A graded buffer with parameters close to those of Si₀.₈Ge₀.₂ on Si must have at most $2\times10^6$ threads per cm². The growth controller can only store a simple exponential, anchored at $T_0=929.8$ K with density $\rho_0=6.4\times10^6$ cm⁻². Choose a growth temperature $T_g$ at which the full density is no more than 1.10 times the simple one. The full formula is a glide-limited model of steady grading with an activation energy of 2.16 eV.

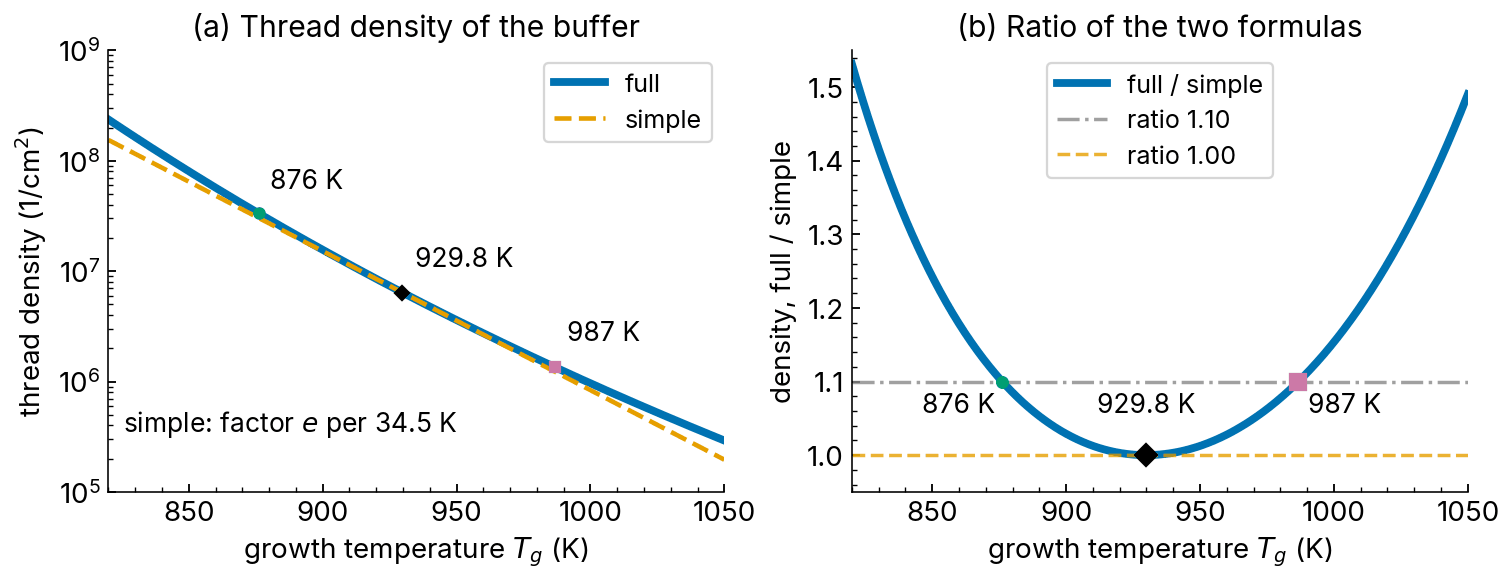

**Range.** In (b), the blue curve stays at or below the grey line from 876 to 987 K. It touches 1.00 but never passes below it, so the simple formula errs towards too few threads on both sides of the anchor. The ceiling therefore needs a guard factor of 1.10:

$$\rho_0\,e^{-(T_g-T_0)/34.5\ \mathrm{K}}\le\frac{2\times10^6}{1.10}\ \mathrm{cm^{-2}}$$

This gives $T_g\ge 973$ K.

**Choice: 980 K, with a margin of 7 K each way.** Below 973 K the guarded ceiling is broken; above 987 K the ratio exceeds 1.10.

**Check.** At 980 K the simple formula gives $1.5\times10^6$ cm⁻². Multiply by the ratio read from the blue curve in (b) at that temperature: the result lies about 20% under the ceiling. That reserve must also cover the full model's own error, which the ratio does not measure.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
